# Range of the cubic phase-error formula

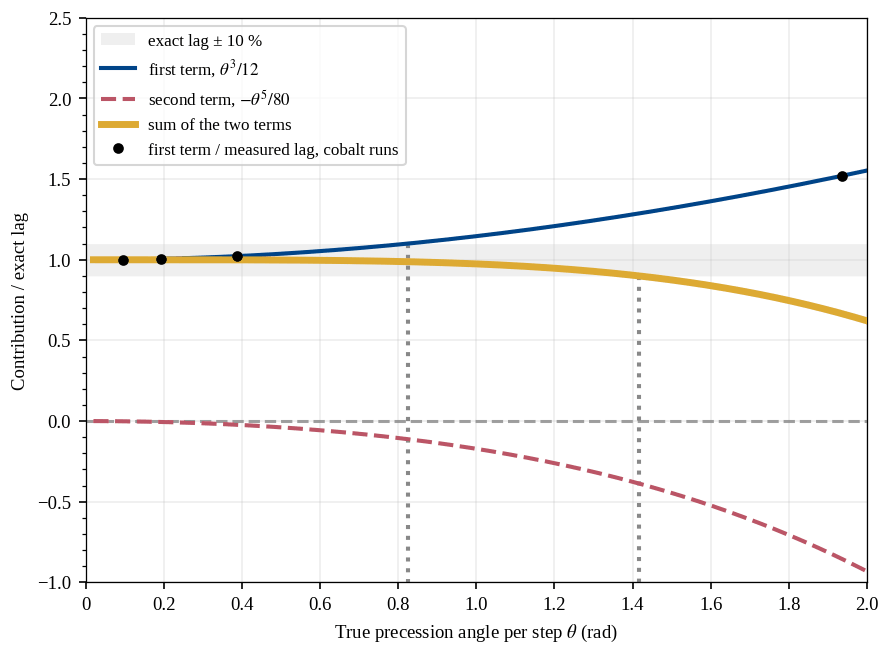

When the Cayley (implicit midpoint) scheme integrates an undamped magnetic moment in a constant field, it preserves the moment's length but turns it too little. If the true precession angle per step is $\theta$, the numerical angle is $2\arctan(\theta/2)$, and the lag per step is

$$\theta-2\arctan\frac{\theta}{2}\approx\frac{\theta^3}{12}.$$

The blue curve divides this estimate by the exact lag. It leaves the 10 % band at $\theta\approx0.82$ rad. Since $2\pi/0.82\approx7.7$, **the cubic formula is good to 10 % with eight or more equal steps per turn**. The black points, from simulated precession of a cobalt sphere, follow the same curve.

Follow the left dotted line down to the dashed curve: the next term's size there nearly matches the blue curve's excess over 1. In this range, the omitted term therefore estimates the formula's error. Including it extends the 10 % range to the right dotted line; divide $2\pi$ by the angle you read there, and five steps per turn suffice.

A good error estimate does not imply a small error. At $\theta=0.82$ rad the exact lag is about $0.042$ rad per step, which accumulates to $0.32$ rad, or 18°, in every turn.